\section*{The mean metastability penalty of a mutual-exclusion element}

A mutual-exclusion element receives two requests and grants one of them at a time. The element treated here consists of two cross-coupled NAND gates and a detector that withholds both grants until the gate outputs have moved apart. We derive how long it stays undecided when the requests nearly coincide, and then the distribution and the mean of that time. At each prompt marked \textbf{Predict}, write down your answer before reading on.

\subsection*{Premises and conventions}

Gate $i$, with $i=1,2$, has two inputs: request $i$ and the output of the other gate, labelled $j$. Its output node has the voltage $V_i$. With a supply voltage $V_{DD}$, we measure node voltages from the middle of the supply:
\begin{equation}
V_m=\frac{V_{DD}}{2},\qquad v_i=V_i-V_m .
\end{equation}
Ground is then $v_i=-V_m$, and the supply is $v_i=+V_m$.

\begin{description}
\item[P1, requests.] While request $i$ is low, node $i$ is held at $v_i=V_m$. Both requests are low before the earlier one of a pair arrives. Each rises as a step and stays high until it has been granted.

\item[P2, linear gates.] Each node has the same constant capacitance $C$ to ground. From the rise of request $i$ until the decision, gate $i$ delivers the current $-gv_j$ into its node. The transconductance $g>0$ is a constant common to both gates, and there is no noise or offset. Charge conservation at the node gives
\begin{equation}
C\,\frac{\mathrm{d}v_i}{\mathrm{d}t}=-g\,v_j .
\label{eq:node}
\end{equation}

\item[P3, detector.] The decision falls at the first instant at which $|v_2-v_1|$ reaches a threshold $V_r$, where $0<V_r\le V_m$. The grant goes to the side whose node is lower. The detector draws no current and adds no delay.

\item[P4, arrivals.] Request 1 comes from a timer of period $P>2C/g$. Request 2 comes from a sensor at a mean rate $\nu$. The phase of a sensor event relative to the timer is uniformly distributed over one period, independently from event to event.
\end{description}

For a sensor request at time $t_2$, let $t_1$ be the time of the nearest timer request. The signed separation of the pair is
\begin{equation}
d=t_2-t_1 .
\end{equation}
We define the \emph{penalty} $T$ as the length of time during which both requests are high and no decision has been made. It is the extra time that arbitration takes after the later request has arrived. A request is \emph{contended} if $T>0$. Time spent waiting for the winner to release the shared resource comes after the decision and is not part of $T$.

\subsection*{Step 1: a head start becomes a voltage}

Take $d>0$, so that request 1 arrives first.

\begin{quote}
\textbf{Predict.} While request 2 is still low, does node 1 fall linearly or exponentially in time? How long would it need to produce a decision on its own?
\end{quote}

By P1, node 2 stays at $V_m$ during this interval. The right-hand side of \eqref{eq:node} for node 1 is therefore the constant $-gV_m$, and the fall is linear. Introduce the time constant $\tau$ and the voltage difference $x$:
\begin{equation}
\tau=\frac{C}{g},\qquad x=v_2-v_1 .
\label{eq:tau}
\end{equation}
Integration from $v_1(t_1)=V_m$ gives
\begin{equation}
v_1(t)=V_m-V_m\,\frac{t-t_1}{\tau},\qquad x(t)=V_m\,\frac{t-t_1}{\tau}.
\label{eq:ramp}
\end{equation}
The difference reaches $V_r$ after the time
\begin{equation}
W=\tau\,\frac{V_r}{V_m},
\label{eq:W}
\end{equation}
and $W\le\tau$ because $V_r\le V_m$. A lone request is thus granted after $W$. If $d\ge W$, the decision has been made by the time request 2 rises, and $T=0$. If $d<W$, request 2 finds the element undecided, with the difference
\begin{equation}
x_0=V_m\,\frac{d}{\tau}=V_r\,\frac{d}{W}.
\label{eq:x0}
\end{equation}
For $d<0$ the gates exchange roles, which reverses the signs of both $x$ and $d$. Equation \eqref{eq:x0} therefore holds for either order of arrival. The contended requests are those in the window $|d|<W$, whose full width is $2W$.

\subsection*{Step 2: the difference regenerates}

Now measure $t$ from the arrival of the later request. Both nodes obey \eqref{eq:node}:
\begin{equation}
\tau\,\frac{\mathrm{d}v_1}{\mathrm{d}t}=-v_2,\qquad
\tau\,\frac{\mathrm{d}v_2}{\mathrm{d}t}=-v_1 .
\label{eq:pair}
\end{equation}

\begin{quote}
\textbf{Predict.} Which two combinations of $v_1$ and $v_2$ evolve independently? Which of them grows?
\end{quote}

Subtract the first equation from the second to obtain an equation for $x$. Add them and divide by two to obtain one for the common mode $m=(v_1+v_2)/2$:
\begin{equation}
\tau\,\frac{\mathrm{d}x}{\mathrm{d}t}=x,\qquad
\tau\,\frac{\mathrm{d}m}{\mathrm{d}t}=-m .
\end{equation}
At $t=0$ one node is at $V_m$ and the other is lower by $|x_0|$. The solutions are
\begin{equation}
x(t)=x_0\,e^{t/\tau},\qquad
m(t)=\left(V_m-\frac{|x_0|}{2}\right)e^{-t/\tau}.
\label{eq:modes}
\end{equation}
The common mode decays toward the middle of the supply while the difference grows. Since $x$ keeps the sign of $x_0$, the earlier request wins. For $d=0$ the difference stays zero and both nodes approach $v_1=v_2=0$. This equilibrium is the \emph{metastable state}: by \eqref{eq:modes}, any nonzero difference grows away from it.

\subsection*{Step 3: the penalty for a given separation}

\begin{quote}
\textbf{Predict.} If the separation is halved, is the penalty doubled, or is it lengthened by a fixed amount?
\end{quote}

By P3 the decision falls when $|x_0|e^{T/\tau}=V_r$. Take the logarithm and insert \eqref{eq:x0}:
\begin{equation}
T=\tau\ln\frac{V_r}{|x_0|}=\tau\ln\frac{W}{|d|},\qquad 0<|d|<W .
\label{eq:penalty}
\end{equation}
Halving $|d|$ adds the fixed amount $\tau\ln2$. The penalty vanishes at the edges of the window, where it joins the value $T=0$ outside, and it diverges as $d\to0$. In terms of the scaled separation
\begin{equation}
r=\frac{|d|}{W}
\end{equation}
the law reads $T=-\tau\ln r$.

We must check that the solution stays between ground and the supply until the decision. The upper node has the voltage $m+|x|/2$, a sum of two exponentials with positive coefficients. This sum is convex in $t$, so it takes its largest value at an end of the interval $0\le t\le T$. At $t=0$ it equals $V_m$. At $t=T$ we have $e^{-T/\tau}=r$ and $|x_0|=rV_r$, so its distance below the supply is
\begin{equation}
V_m-\left(V_m-\frac{rV_r}{2}\right)r-\frac{V_r}{2}
=(1-r)\left(V_m-\frac{1+r}{2}\,V_r\right).
\end{equation}
Both factors are nonnegative, because $r<1$ and $V_r\le V_m$. The lower node has the voltage $m-|x|/2$, which exceeds $-V_r/2$ because $m>0$ and $|x|\le V_r$. Both nodes therefore stay within the supply range.

\subsection*{Step 4: the distribution of the separation}

\begin{quote}
\textbf{Predict.} What fraction of sensor requests is contended? Among those, how is $r$ distributed?
\end{quote}

The nearest timer request is at most half a period away. By P4, $d$ is therefore uniform on $(-P/2,P/2)$, with density $1/P$. The window lies inside this interval, since $W\le\tau<P/2$. The probability of contention is the width of the window times the density:
\begin{equation}
p_c=\frac{2W}{P}.
\label{eq:pc}
\end{equation}
The density of $d$ conditional on contention is $1/P$ divided by $p_c$, which is $1/(2W)$. From here on, $\Pr_c$ denotes a probability conditional on contention, and angle brackets denote an average over contended requests. For $0\le y\le1$, the condition $r<y$ selects an interval of $d$ of length $2Wy$, so
\begin{equation}
\Pr\nolimits_c(r<y)=\frac{2Wy}{2W}=y .
\label{eq:uniform}
\end{equation}
The scaled separation is uniform between 0 and 1. The single value $d=0$ has probability zero, so a contended request is decided in a finite time with probability one.

\subsection*{Step 5: the distribution of the penalty}

\begin{quote}
\textbf{Predict.} Which separations give a penalty longer than a chosen time $t$? What share of the window do they occupy?
\end{quote}

The penalty decreases as $r$ increases. For $t\ge0$, the inequality $-\tau\ln r>t$ is therefore equivalent to $r<e^{-t/\tau}$. These separations fill a narrower window, of half-width $We^{-t/\tau}$. Setting $y=e^{-t/\tau}$ in \eqref{eq:uniform} gives
\begin{equation}
\Pr\nolimits_c(T>t)=e^{-t/\tau}.
\label{eq:survival}
\end{equation}
The probability density is the negative derivative of this function:
\begin{equation}
f(t)=\frac{1}{\tau}\,e^{-t/\tau},\qquad t\ge0 .
\label{eq:density}
\end{equation}
The penalty is exponentially distributed. Its median follows from setting \eqref{eq:survival} equal to $1/2$ and is $\tau\ln2$. The half-width $W$ has cancelled, because it sets the scale of the separation both in the delay law and in the uniform density.

\subsection*{Step 6: the mean}

\begin{quote}
\textbf{Predict.} The penalty diverges at the centre of the window. Is its average finite? If so, which of $\tau$ and $W$ can appear in it?
\end{quote}

Average \eqref{eq:penalty} with the density $1/(2W)$. The two halves of the window contribute equally, and the substitution $|d|=Wr$ gives
\begin{equation}
\langle T\rangle=\frac{2}{2W}\int_0^1(-\tau\ln r)\,W\,\mathrm{d}r
=-\tau\int_0^1\ln r\,\mathrm{d}r .
\end{equation}
An antiderivative of $-\ln r$ is $r-r\ln r$. Cut the integral off at a lower limit $\epsilon>0$:
\begin{equation}
-\int_\epsilon^1\ln r\,\mathrm{d}r=1-\epsilon+\epsilon\ln\epsilon .
\end{equation}
By l'H\^opital's rule applied to $(\ln\epsilon)/(1/\epsilon)$, the product $\epsilon\ln\epsilon$ tends to zero with $\epsilon$. The integral converges to 1, and
\begin{equation}
\boxed{\langle T\rangle=\tau .}
\label{eq:mean}
\end{equation}

The density \eqref{eq:density} provides a second route. For an integer $k\ge1$, integration by parts gives
\begin{equation}
\langle T^k\rangle=\int_0^\infty t^k\,\frac{e^{-t/\tau}}{\tau}\,\mathrm{d}t
=k\tau\,\langle T^{k-1}\rangle ,
\end{equation}
since the boundary terms vanish. Starting from $\langle T^0\rangle=1$, we find $\langle T^k\rangle=k!\,\tau^k$. The case $k=1$ reproduces \eqref{eq:mean}. The case $k=2$ gives the variance $2\tau^2-\tau^2=\tau^2$, so the standard deviation is also $\tau$.

\begin{quote}
\textbf{Predict.} Lowering the threshold $V_r$ shortens the penalty at a fixed separation. Does it lower the mean penalty of a contended request?
\end{quote}

It does not, since $\tau=C/g$ contains no $V_r$. By \eqref{eq:W}, a lower threshold narrows the window, and the requests that remain inside it again have a uniform $r$. What falls is the probability of contention. Requests outside the window have $T=0$, so the penalty averaged over \emph{all} sensor requests is
\begin{equation}
\overline{T}=p_c\,\tau=\frac{2W\tau}{P}.
\label{eq:all}
\end{equation}

To see where uniformity entered, replace \eqref{eq:uniform} by $\Pr_c(r<y)=y^\kappa$ with $\kappa>0$. Step 5 then gives $\Pr_c(T>t)=e^{-\kappa t/\tau}$, whose mean is $\tau/\kappa$. Within this family, the mean equals $\tau$ for the uniform case $\kappa=1$, and it exceeds $\tau$ when the separations cluster near zero, $\kappa<1$.

\subsection*{Step 7: the worst case}

Return to the uniform case. The probability \eqref{eq:survival} is positive for every finite $t$, so no finite time bounds the penalty.

\begin{quote}
\textbf{Predict.} The element has already been undecided for a time $t_0$. Is its expected remaining time shorter than $\tau$?
\end{quote}

By the definition of conditional probability,
\begin{equation}
\Pr\nolimits_c(T>t_0+t\mid T>t_0)=\frac{e^{-(t_0+t)/\tau}}{e^{-t_0/\tau}}=e^{-t/\tau}.
\end{equation}
The remaining time has the same distribution as the whole penalty, and its mean is still $\tau$.

\begin{quote}
\textbf{Predict.} How does the longest penalty among $N$ contended requests grow with $N$?
\end{quote}

Call this longest penalty $T_{\max}$. It is at most $t$ when all $N$ penalties are at most $t$. By the independence in P4, that event has probability $(1-e^{-t/\tau})^N$. A nonnegative variable equals the integral over $t\ge0$ of the indicator that it exceeds $t$, so its mean is the integral of the probability that it exceeds $t$:
\begin{equation}
\langle T_{\max}\rangle=\int_0^\infty\left[1-\left(1-e^{-t/\tau}\right)^N\right]\mathrm{d}t .
\end{equation}
Substitute $y=1-e^{-t/\tau}$, for which $\mathrm{d}t=\tau\,\mathrm{d}y/(1-y)$. Then expand the quotient as the finite geometric series $1+y+\dots+y^{N-1}$ and integrate term by term:
\begin{equation}
\langle T_{\max}\rangle=\tau\int_0^1\frac{1-y^N}{1-y}\,\mathrm{d}y
=\tau\sum_{k=1}^{N}\frac1k .
\label{eq:max}
\end{equation}
Comparison with the integral of $1/y$ places the sum between $\ln(N+1)$ and $1+\ln N$. The expected worst case thus grows logarithmically and without bound, while the mean per contended request stays at $\tau$.

Suppose that a circuit, instead of waiting for the grant, reads the result at a fixed deadline $t_D$ after the later request. A \emph{miss} is a reading taken before the decision. Contended requests occur at the rate $\nu p_c$, and by \eqref{eq:survival} the fraction $e^{-t_D/\tau}$ of them is missed. To obtain a mean miss rate $1/t_{\mathrm{miss}}$, we set $\nu p_c\,e^{-t_D/\tau}=1/t_{\mathrm{miss}}$ and solve:
\begin{equation}
t_D=\tau\ln\left(\nu p_c\,t_{\mathrm{miss}}\right),\qquad \nu p_c\,t_{\mathrm{miss}}>1 .
\label{eq:deadline}
\end{equation}
A circuit that waits for the grant has no misses and spends the mean time $\tau$ per contended request.

\subsection*{Step 8: the latency of the winner}

The penalty is counted from the later request. The winner's latency $L$ is counted from its own, earlier request, so $L=|d|+T$.

\begin{quote}
\textbf{Predict.} A lone request is granted after $W$. Does the mean latency of a contended winner exceed $W$ by $\tau$, by more, or by less?
\end{quote}

The mean of $|d|=Wr$ is $W/2$. Together with \eqref{eq:mean}, this gives
\begin{equation}
\langle L\rangle=\frac{W}{2}+\tau,\qquad
\langle L\rangle-W=\tau-\frac{W}{2}.
\label{eq:latency}
\end{equation}
The excess is less than $\tau$, because regeneration replaces the unfinished part of the ramp \eqref{eq:ramp}, which would have taken $W-|d|$. No winner is faster than a lone request: the inequality $-\ln r\ge1-r$ and the bound $W\le\tau$ give
\begin{equation}
L-W=-\tau\ln r-W(1-r)\ge(\tau-W)(1-r)\ge0 .
\end{equation}

\subsection*{Step 9: the time constant below threshold}

One more premise connects $g$ to transistors operating in weak inversion.

\begin{description}
\item[P5, subthreshold currents.] With its request high, a gate acts as an inverter with matched pull-down and pull-up paths. Each path carries the saturated weak-inversion current $I_0\exp[V_G/(nU)]$, independent of its drain voltage. Here $V_G$ is the magnitude of the gate--source voltage, $I_0$ and the slope factor $n$ are constants, and $U=k_B\Theta/q$ is the thermal voltage, with Boltzmann's constant $k_B$, temperature $\Theta$ and elementary charge $q$. The linear gate of P2 is defined as the tangent to this characteristic at $v_j=0$, used over the whole swing.
\end{description}

\begin{quote}
\textbf{Predict.} At $v_j=0$ the two currents cancel. Do their transconductances cancel too, or do they add?
\end{quote}

The pull-down path has $V_G=V_m+v_j$, and the pull-up path has $V_G=V_m-v_j$. The net current into the node is
\begin{equation}
I_m e^{-v_j/(nU)}-I_m e^{v_j/(nU)}=-2I_m\sinh\frac{v_j}{nU},\qquad
I_m=I_0\,e^{V_m/(nU)} .
\label{eq:current}
\end{equation}
Its slope at $v_j=0$ is $-2I_m/(nU)$, so the transconductances add and $g=2I_m/(nU)$. Equations \eqref{eq:tau} and \eqref{eq:mean} then give
\begin{equation}
\langle T\rangle=\tau=\frac{nUC}{2I_m}
=\frac{nUC}{2I_0}\exp\left(-\frac{V_{DD}}{2nU}\right).
\label{eq:sub}
\end{equation}
At fixed $C$, $I_0$, $n$ and $\Theta$, the mean penalty doubles when the supply is lowered by $2nU\ln2$, provided that $V_r\le V_m$ and $P>2\tau$ still hold at the lower supply.

Under P1 to P4, then, the penalty of a contended request is exponentially distributed, has the mean $\tau$ and has no finite upper bound. With P5 added, $\tau$ is given by \eqref{eq:sub}.

\subsection*{Numerical illustration: an event-driven sensor processor}

In a model subthreshold processor, a timer and a sensor share one memory port through the element. The supply is $V_{DD}=0.3\,\mathrm{V}$ and the temperature is $\Theta=300\,\mathrm{K}$. The timer period is $P=1\,\mathrm{ms}$, and sensor events arrive at the mean rate $\nu=100\,\mathrm{s^{-1}}$. We assume the model parameters $C=2\,\mathrm{fF}$, $I_0=2\,\mathrm{pA}$, $n=1.5$ and $V_r=60\,\mathrm{mV}$. All the results that follow belong to this model with linear gates.

The thermal voltage is $U=25.9\,\mathrm{mV}$. Equation \eqref{eq:current} gives $I_m=95.7\,\mathrm{pA}$, and hence $g=4.94\,\mathrm{nA/V}$. From \eqref{eq:sub} and \eqref{eq:W},
\begin{equation}
\langle T\rangle=\tau=405\,\mathrm{ns},\qquad W=162\,\mathrm{ns}.
\end{equation}
The conditions $V_r\le V_m$ and $P>2\tau$ are both met. The median penalty is $281\,\mathrm{ns}$. By \eqref{eq:latency}, a contended winner takes on average $324\,\mathrm{ns}$ longer than a lone request. Lowering the supply by $53.8\,\mathrm{mV}$ would double the mean penalty.

The penalty diverges logarithmically as the requests approach coincidence and falls to zero at the edge of the window, where the winner's latency levels off at the lone-request value $W$. Both times are plotted against $|d|$ for $V_{DD}=0.3\,\mathrm{V}$, with $\tau=405\,\mathrm{ns}$ and $W=162\,\mathrm{ns}$. The penalty exceeds its mean over contended requests, $\tau$, only for $|d|<W/e=59.6\,\mathrm{ns}$.

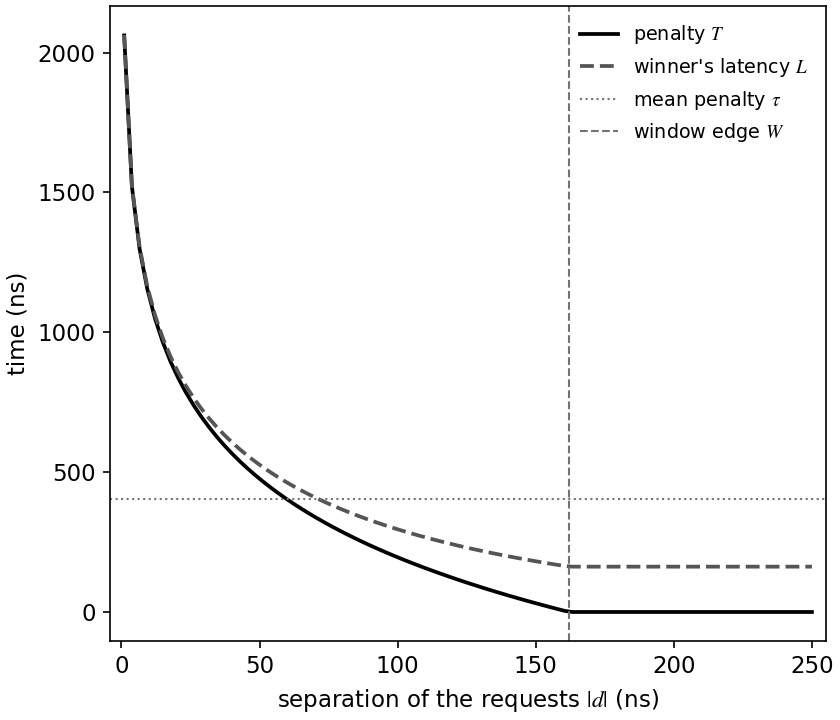

\begin{quote}
\textbf{Predict.} How close must the two requests be for the penalty to exceed $5\tau$? What share of contended requests is that close?
\end{quote}

Equations \eqref{eq:penalty} and \eqref{eq:survival} give the separation below which the penalty exceeds $t$, and the corresponding share:

\begin{center}
\begin{tabular}{cccc}
\hline
$t/\tau$ & $t$ ($\mu$s) & $We^{-t/\tau}$ (ns) & $\Pr_c(T>t)$ (\%)\\
\hline
1 & $0.405$ & $59.6$ & $36.8$\\
3 & $1.22$ & $8.07$ & $4.98$\\
5 & $2.03$ & $1.09$ & $0.674$\\
8 & $3.24$ & $0.0544$ & $0.0335$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:pc}, $0.0324\,\%$ of sensor requests are contended, which is one every $30.9\,\mathrm{s}$ on average. Spread over all sensor requests, the penalty \eqref{eq:all} is $\overline{T}=0.131\,\mathrm{ns}$. Among $N=1000$ contended requests, the expected longest penalty \eqref{eq:max} is $3.03\,\mu\mathrm{s}$.

Finally, require a fixed deadline to be missed on average once in $t_{\mathrm{miss}}=10^{8}\,\mathrm{s}$. Equation \eqref{eq:deadline} gives $t_D=6.07\,\mu\mathrm{s}$, or $15.0$ time constants. A processor that waits for the grant instead spends a mean of one time constant, $405\,\mathrm{ns}$, on each contended request.